# Inverted magnetoresistance through an off-centre resonant defect

## Junction and conventions

Two ferromagnetic electrodes, left ($j=L$) and right ($j=R$), are separated by an oxide barrier of thickness $d$. One defect level of energy $\varepsilon$ lies at distances $a_L$ and $a_R=d-a_L$ from the interfaces, and we count the current through this level. Electrons do not interact, they keep their spin and phase, and the temperature is zero. With $e>0$, the bias is defined by $\mu_L-\mu_R=eV$, and the current $I$ is positive when electrons move to the right.

Let $\sigma=\pm1$ label the spin, with $+1$ the majority spin of the left electrode. Let $s=+1$ denote parallel (P) and $s=-1$ antiparallel (AP) magnetisations. The densities of states at the interfaces, at the Fermi energy $E_F$, are

$$\rho_{L\sigma}=\bar\rho_L(1+\sigma P_1),\qquad \rho_{R\sigma}=\bar\rho_R(1+s\sigma P_2),\tag{1}$$

with polarisations $0<P_1,P_2<1$. The tunnel magnetoresistance is defined from the conductances as

$$\mathrm{TMR}=\frac{G_{\rm P}-G_{\rm AP}}{G_{\rm AP}},\tag{2}$$

and it is called inverted when negative. The width $\Gamma_j$ is $\hbar$ times the escape rate from the level into electrode $j$, so $\Gamma=\Gamma_L+\Gamma_R$ is the full width at half maximum. The spin index is dropped while a single spin is treated.

## Route 1: matching a stationary wave

### The transmission

Take one channel per spin along $x$, with the same mass $m$ throughout and a barrier of height $U$ for $0<x<d$. An electron of energy $E<U$ has a spin-dependent wave number $k_j$ in electrode $j$ and the decay constant $\kappa=\sqrt{2(U-E)\,m}/\hbar$ in the barrier. The defect is the potential $-(\hbar^2q/m)\,\delta(x-a_L)$ with $q>0$. The wave function is continuous there, and its slope jumps:

$$\psi'(a_L^+)-\psi'(a_L^-)=-2q\,\psi(a_L).\tag{3}$$

In an infinitely thick barrier this well binds one state, with $\kappa=q$, binding energy $E_b=\tfrac12\hbar^2q^2/m$ and energy $E_0=U-E_b$.

Send in $\mathrm e^{ik_Lx}$ from the left and let $\tau\,\mathrm e^{ik_R(x-d)}$ leave on the right. Continuity of $\psi$ and $\psi'$ requires $\psi'+ik_L\psi=2ik_L$ at $x=0$ and $\psi'=ik_R\psi$ at $x=d$. These conditions are met by

$$\psi=\begin{cases}A\,\mathrm e^{-\kappa x}+B\left(\mathrm e^{\kappa x}+r_L\mathrm e^{-\kappa x}\right),&0<x<a_L,\\ C\left(\mathrm e^{-\kappa(x-d)}+r_R\,\mathrm e^{\kappa(x-d)}\right),&a_L<x<d,\end{cases}$$

where

$$r_j=\frac{\kappa+ik_j}{\kappa-ik_j},\qquad A=\frac{-2ik_L}{\kappa-ik_L},\qquad \tau=(1+r_R)\,C.$$

Define $z_j=r_j\mathrm e^{-2\kappa a_j}$. Eliminating $B$ and $C$ in favour of $\psi_0=\psi(a_L)=C\,\mathrm e^{\kappa a_R}(1+z_R)$ gives

$$\psi'(a_L^+)=-\kappa\frac{1-z_R}{1+z_R}\psi_0,\qquad \psi'(a_L^-)=\kappa\frac{1-z_L}{1+z_L}\psi_0-\frac{2\kappa A\,\mathrm e^{-\kappa a_L}}{1+z_L}.$$

Inserting these slopes in (3) yields

$$C=\frac{\kappa A\,\mathrm e^{-\kappa d}}{D},\qquad D=\kappa(1-z_Lz_R)-q(1+z_L)(1+z_R).$$

Since $\operatorname{Im}r_j=2\kappa k_j/(\kappa^2+k_j^2)$, the transmitted fraction of the flux is

$$\mathcal T=\frac{k_R}{k_L}|\tau|^2=\frac{4\kappa^2\operatorname{Im}z_L\operatorname{Im}z_R}{|D|^2}.\tag{4}$$

> **Predict.** For $|z_j|\ll1$, where does $\mathcal T$ peak, and what keeps the peak finite?

It peaks near $\kappa=q$, where the imaginary parts of the $z_j$ keep $D$ from vanishing. Expand $D$ to first order in $z_j$ and $E-E_0$, holding $z_j$ and the numerator of (4) at their values at $E_0$. With $\kappa-q\simeq-q(E-E_0)/2E_b$,

$$D\simeq-\frac{q}{2E_b}\left(E-\varepsilon+\frac{i\Gamma}{2}\right),$$

$$\varepsilon=E_0-2E_b\operatorname{Re}(z_L+z_R),\qquad \Gamma_j=4E_b\operatorname{Im}z_j.$$

Equation (4) becomes

$$\mathcal T(E)=\frac{\Gamma_L\Gamma_R}{(E-\varepsilon)^2+\Gamma^2/4}.\tag{5}$$

### The widths

An electrode facing a thick barrier has $m/(2\pi\hbar^2k_j)$ incoming states per unit length and energy. Each has $|\psi|^2=4k_j^2/(q^2+k_j^2)$ at the interface. The product of these two factors is the interface density of states $\rho_j$, so

$$\Gamma_j=\frac{8E_b\,qk_j}{q^2+k_j^2}\,\mathrm e^{-2qa_j}=\frac{8\pi E_b^2}{q}\,\rho_j\,\mathrm e^{-2qa_j}.\tag{6}$$

The factor multiplying $\rho_j$ is independent of spin, and (1) gives

$$\Gamma_{L\sigma}=\bar\Gamma_L(1+\sigma P_1),\qquad \Gamma_{R\sigma}=\bar\Gamma_R(1+s\sigma P_2).\tag{7}$$

Define the asymmetry $\eta=\bar\Gamma_R/\bar\Gamma_L$. By (6) it equals $(\bar\rho_R/\bar\rho_L)\,\mathrm e^{-2q(a_R-a_L)}$, which falls as the defect moves left.

> **Predict.** Can both spins be on resonance at the same energy?

The shift of $\varepsilon$ contains $\operatorname{Re}r_j=(q^2-k_j^2)/(q^2+k_j^2)$, which depends on spin. Electrode $j$, with wave numbers $k_{j+}$ and $k_{j-}$ for the two spins, therefore splits the level by $\Delta\varepsilon_j$, where

$$\frac{\Delta\varepsilon_j}{\bar\Gamma_j}=\frac{q\,(k_{j+}-k_{j-})}{q^2+k_{j+}k_{j-}}.$$

We take $k_{j\sigma}\ll q$. In this limit the splitting vanishes relative to the width, and one $\varepsilon$ serves for both spins and both alignments.

### The spin sum

For coherent, independent channels at zero temperature, the Landauer formula gives the linear conductance $G=(e^2/h)\sum_\sigma\mathcal T_\sigma(E_F)$. Put $\varepsilon=E_F$ and take $\eta(1+P_2)\ll1-P_1$, so that $\Gamma_L\gg\Gamma_R$ for each spin in each alignment. Then

$$\mathcal T=\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}\simeq\frac{4\Gamma_R}{\Gamma_L}.$$

> **Predict.** Which alignment gives the larger sum of $\Gamma_R/\Gamma_L$ over the spins?

The antiparallel one does, because it places the larger numerator over the smaller denominator:

$$G_s=\frac{4e^2}{h}\,\eta\left[\frac{1+sP_2}{1+P_1}+\frac{1-sP_2}{1-P_1}\right]=\frac{8e^2}{h}\,\eta\,\frac{1-sP_1P_2}{1-P_1^2}.$$

The common factor cancels in (2), leaving

$$\boxed{\mathrm{TMR}=-\frac{2P_1P_2}{1+P_1P_2}}\tag{8}$$

## Route 2: equations of motion for the level

### Eliminating the electrodes

Describe the defect by a fermion operator $b$ and the electrode states by operators $c_{jn}$. For one spin,

$$H=\varepsilon\,b^\dagger b+\sum_{j,n}E_{jn}c_{jn}^\dagger c_{jn}+\sum_{j,n}w_j\left(c_{jn}^\dagger b+b^\dagger c_{jn}\right).$$

The couplings $w_j$ are real and independent of spin and energy. Here $\rho_j$ counts the coupled states per unit energy. It obeys (1) and is taken constant over all energies, which is the wide-band limit. The Heisenberg equations are

$$i\hbar\,\dot b=\varepsilon b+\sum_{j,n}w_jc_{jn},\qquad i\hbar\,\dot c_{jn}=E_{jn}c_{jn}+w_jb.$$

With contact made in the remote past, the second equation integrates to

$$c_{jn}(t)=c_{jn}^{\,0}(t)-\frac{iw_j}{\hbar}\int_{-\infty}^{t}\mathrm e^{-iE_{jn}(t-t')/\hbar}\,b(t')\,dt',$$

where $c_{jn}^{\,0}$ evolves freely.

> **Predict.** What remains of the time integral after summing over a flat band?

The sum of the phase factors is $2\pi\hbar\rho_j\,\delta(t-t')$. Half of the delta function lies inside the integration range, so a term proportional to $b(t)$ remains:

$$\sum_nw_jc_{jn}=F_j-\frac{i\Gamma_j}{2}b,\qquad F_j=\sum_nw_jc_{jn}^{\,0},\qquad \Gamma_j=2\pi w_j^2\rho_j.$$

These widths have the spin dependence (7). The level obeys a damped, driven equation with no energy shift:

$$i\hbar\,\dot b=\left(\varepsilon-\frac{i\Gamma}{2}\right)b+F_L+F_R.$$

In the steady state, each component of the drive with energy $E$ appears in $b$ multiplied by $g(E)=1/(E-\varepsilon+i\Gamma/2)$.

### Counting electrons

Before contact, the electrodes are uncorrelated and have Fermi distributions $f_j$. Hence

$$\langle F_j^\dagger(t')F_l(t)\rangle=\delta_{jl}\,\Gamma_j\int\frac{dE}{2\pi}\,f_j\,\mathrm e^{-iE(t-t')/\hbar}.$$

Using $\operatorname{Im}g=-\Gamma|g|^2/2$, we obtain

$$\langle b^\dagger b\rangle=\int\frac{dE}{2\pi}|g|^2(\Gamma_Lf_L+\Gamma_Rf_R),\qquad \operatorname{Im}\langle F_L^\dagger b\rangle=-\frac{\Gamma_L\Gamma}{2}\int\frac{dE}{2\pi}|g|^2f_L.$$

The current is $e$ times the rate at which the left electrode loses electrons. The equation for $c_{Ln}$ gives

$$I=-\frac{2e}{\hbar}\operatorname{Im}\sum_nw_L\langle c_{Ln}^\dagger b\rangle=-\frac{2e}{\hbar}\operatorname{Im}\langle F_L^\dagger b\rangle-\frac{e\Gamma_L}{\hbar}\langle b^\dagger b\rangle.$$

Since $\Gamma f_L-\Gamma_Lf_L-\Gamma_Rf_R=\Gamma_R(f_L-f_R)$, one spin carries

$$I=\frac e\hbar\,\frac{\Gamma_L\Gamma_R}{\Gamma}\int\rho_0(E)\,(f_L-f_R)\,dE,\qquad \rho_0(E)=\frac{\Gamma/2\pi}{(E-\varepsilon)^2+\Gamma^2/4}.\tag{9}$$

The function $\rho_0$ is the density of states of the level, and its integral is one.

### The polarisation of the level

For $\Gamma_L\gg\Gamma_R$, the left electrode sets $\rho_0$, and the linear conductance from (9) is

$$G_s=\frac{e^2}{\hbar}\sum_\sigma\Gamma_{R\sigma}\,\rho_{0\sigma}(E_F).$$

Define the polarisation $P_0$ of the level by $\rho_{0\sigma}(E_F)\propto1+\sigma P_0$. Terms odd in $\sigma$ cancel in the sum, so $G_s\propto1+sP_0P_2$ and

$$\mathrm{TMR}=\frac{2P_0P_2}{1-P_0P_2}.\tag{10}$$

> **Predict.** The majority spin has the broader line, and both lines have unit area. What sign has $P_0$ in the tails, and what sign at the centre?

In the tails $\rho_0\propto\Gamma_L$, so $P_0=P_1$ and (10) is Jullière's positive ratio $2P_1P_2/(1-P_1P_2)$. At the centre the broader line is the lower one:

$$\rho_{0\sigma}(\varepsilon)=\frac{2}{\pi\bar\Gamma_L(1+\sigma P_1)}=\frac{2\,(1-\sigma P_1)}{\pi\bar\Gamma_L(1-P_1^2)}.$$

Thus $P_0=-P_1$ on resonance, and (10) gives $\mathrm{TMR}=-2P_1P_2/(1+P_1P_2)$, which is (8).

## Reaching the resonance with a bias

Let the level lie $\varepsilon_0>0$ above $E_F$ at zero bias. Assume a uniform field in the barrier and widths independent of bias. With $\lambda=a_L/d$, the level follows $\varepsilon-\mu_L=\varepsilon_0-\lambda eV$, and (9) integrates to

$$I=\frac eh\sum_\sigma\frac{2\Gamma_L\Gamma_R}{\Gamma}\left[\arctan\frac{2(\lambda eV-\varepsilon_0)}{\Gamma}+\arctan\frac{2\left((1-\lambda)eV+\varepsilon_0\right)}{\Gamma}\right].$$

In terms of the function (5), its derivative is

$$\frac{dI}{dV}=\frac{e^2}{h}\sum_\sigma\left[\lambda\,\mathcal T_\sigma(\mu_L)+(1-\lambda)\,\mathcal T_\sigma(\mu_R)\right].\tag{11}$$

> **Predict.** At $eV=\varepsilon_0/\lambda\gg\Gamma$ the level meets $\mu_L$. Does (8) describe $dI/dV$ or $I/V$?

It describes $dI/dV$. At this bias $\mathcal T(\mu_R)/\mathcal T(\mu_L)=1/[1+4(eV/\Gamma)^2]$, so the first term of (11) dominates, and $\lambda$ cancels in (2). The current tends to $e\bar\Gamma_R/\hbar$ in both alignments when $\Gamma_L\gg\Gamma_R$, so the ratio formed from $I/V$ tends to zero.

Consider a model of an Fe/MgO/Fe junction with identical electrodes and $w_j\propto\mathrm e^{-qa_j}$, matching (6). All its parameters are assumed: $P_1=P_2=P=$ 0.5, $d=$ 1.5 nm, $a_L=$ 0.5 nm, $q=$ 5 nm$^{-1}$, $\bar\Gamma_L=$ 1 meV and $\varepsilon_0=$ 20 meV. They give $\eta=$ 0.00674 and a resonance at 60 mV. Equation (11) yields these values for the model:

| Bias (mV) | $dI/dV$ in P ($e^2/h$) | $dI/dV$ in AP ($e^2/h$) | TMR |
|---|---|---|---|
| 0 | 4.21 × 10⁻⁵ | 2.52 × 10⁻⁵ | 0.666 |
| 60 | 0.0177 | 0.0289 | −0.386 |

The limiting ratios are 0.667 from Jullière's formula and −0.400 from (8). The ratio formed from $I/V$ at the resonance is 0.0062.

Equation (11) and the integrated current give both ratios at any bias, and they are plotted for the model with $P=$ 0.5, $\eta=$ 0.00674, $\bar\Gamma_L=$ 1 meV and $\varepsilon_0=$ 20 meV. The ratio from $dI/dV$ is inverted only in a narrow window around 60 mV, where it nearly reaches (8), and it returns towards Jullière's value on either side. The ratio from $I/V$ falls almost to zero at the resonance, has a shallow negative dip just above it and stays small at higher bias.

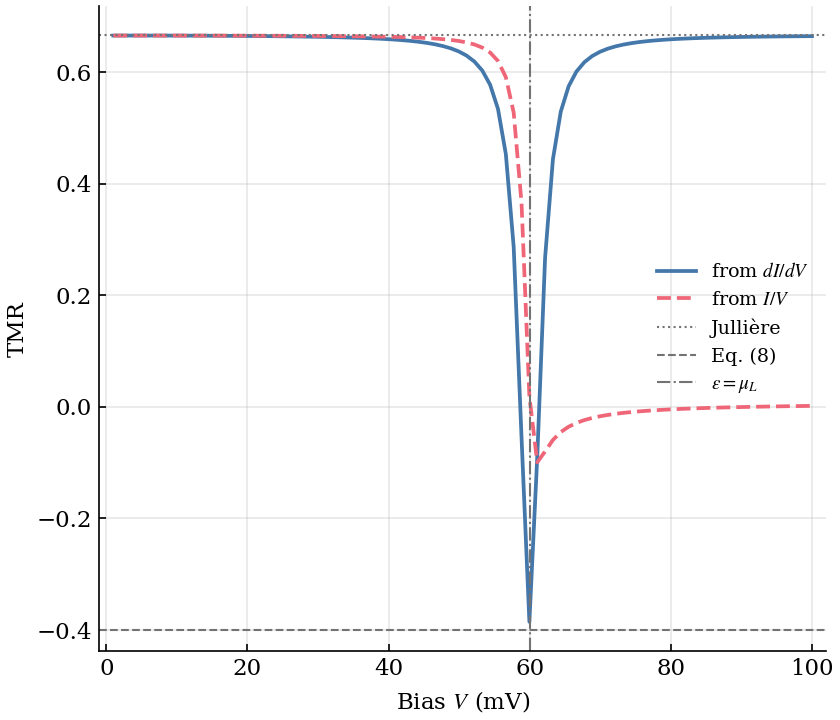

> **Predict.** Would a resonant defect at the centre of the barrier also invert the ratio?

For identical electrodes it would not. In that case define the displacement $\xi=d/2-a_L$, so that $\eta=\mathrm e^{-4q\xi}$, and put $u=P(1-\eta)/(1+\eta)=P\tanh 2q\xi$. The total widths are $\bar\Gamma_L(1+\eta)(1+\sigma P)$ in P and $\bar\Gamma_L(1+\eta)(1+\sigma u)$ in AP. Summing $4\Gamma_L\Gamma_R/\Gamma^2$ over the spins gives

$$\mathrm{TMR}=\frac{(1-u^2)^2}{(1-P^2)(1+u^2)}-1.$$

This falls from $P^2/(1-P^2)$ at the centre to (8) as $u\to P$. It changes sign at $2u^2=3-P^2-\sqrt{(3-P^2)^2-4P^2}$, which in the model means $\xi=$ 0.071 nm.

## What each route assumes

Both routes assume a single level without intrinsic spin splitting, non-interacting electrons, coherent transport, conserved spin, collinear magnetisations and zero temperature. For (8), both require the level to lie at a Fermi energy and $\eta(1+P_2)\ll1-P_1$. Their other premises differ:

| Item | Route 1 | Route 2 |
|---|---|---|
| Defect | Delta well in a one-dimensional rectangular barrier | One orbital coupled to two continua |
| Coupling | $\mathrm e^{-2qa_j}\ll1$, with $k_j$ constant across the line | $w_j$ and $\rho_j$ independent of energy |
| $\Gamma_j\propto\rho_j$ | Derived for a spin-independent barrier and mass | Follows from spin-independent $w_j$ |
| Position dependence | Derived in (6) | Supplied through $w_j$ |
| One resonance for both spins | Holds for $k_{j\sigma}\ll q$ | Follows from the wide-band limit |
| Current | Landauer formula | Loss of electrons from an electrode, with both electrodes initially in equilibrium and uncorrelated |
| Bias | Linear response | Finite, with constant widths and, for (11), a uniform field |